# Half-filled cosine band: how much strength is Drude?

Fresh run: independent electrons in a one-dimensional cosine potential, lowest band only. Blue is each electron's total strength for jumps to higher bands. Orange is the band curvature, which would be 1 for a free electron.

On the right of the plot, blue climbs above the black line. An electron there has more than one electron's worth of interband absorption. No band lies below this one, so blocked downward jumps can't be the cause. The surplus is matched by orange going negative at the same $k_z$.

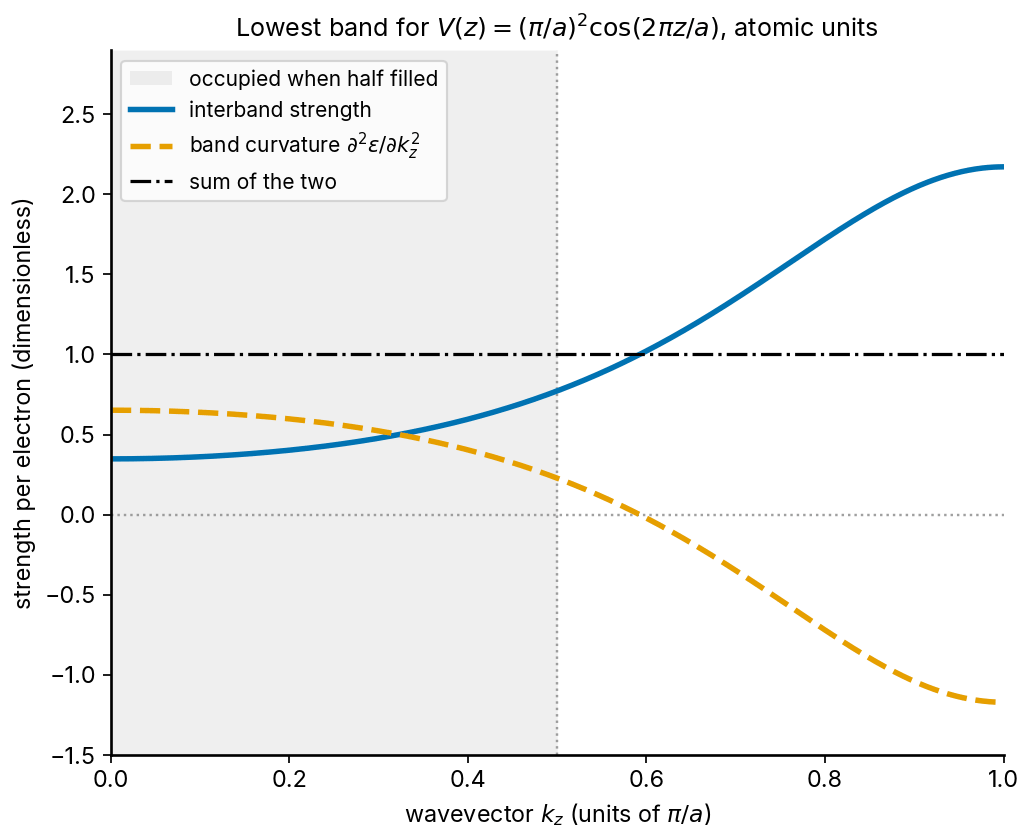

My guess is that a full band repays the surplus exactly. Curvature is the rate of change of the band's slope, and the slope is zero at both $k_z=0$ and the zone edge. Orange should then average to zero across the plot.

Quick check with Simpson's rule, reading orange at the start, middle and end of each half:

- shaded half: $(0.65+4\times0.57+0.23)/6\approx0.53$
- unshaded half: $(0.23-4\times0.53-1.17)/6\approx-0.51$

They cancel to within my reading error. So the full band has no Drude weight, the part of the response that belongs to freely accelerating carriers. Its interband strength averages one per electron, as it should for an insulator.

The first line also gives something that isn't drawn. At half filling, about half of the total strength is Drude weight, and the rest is interband. The electrons that would fill the other half bring negative curvature on average, and cancel it.

Which filling gives the largest total Drude weight, then? Each added electron contributes the orange value at its own $k_z$, so the total grows for as long as that value is positive. States fill outward from $k_z=0$, equally on both sides, so the horizontal axis is also the filled fraction of the band. The best filling can be read straight below the point where orange meets the dotted zero line. It is somewhat more than half.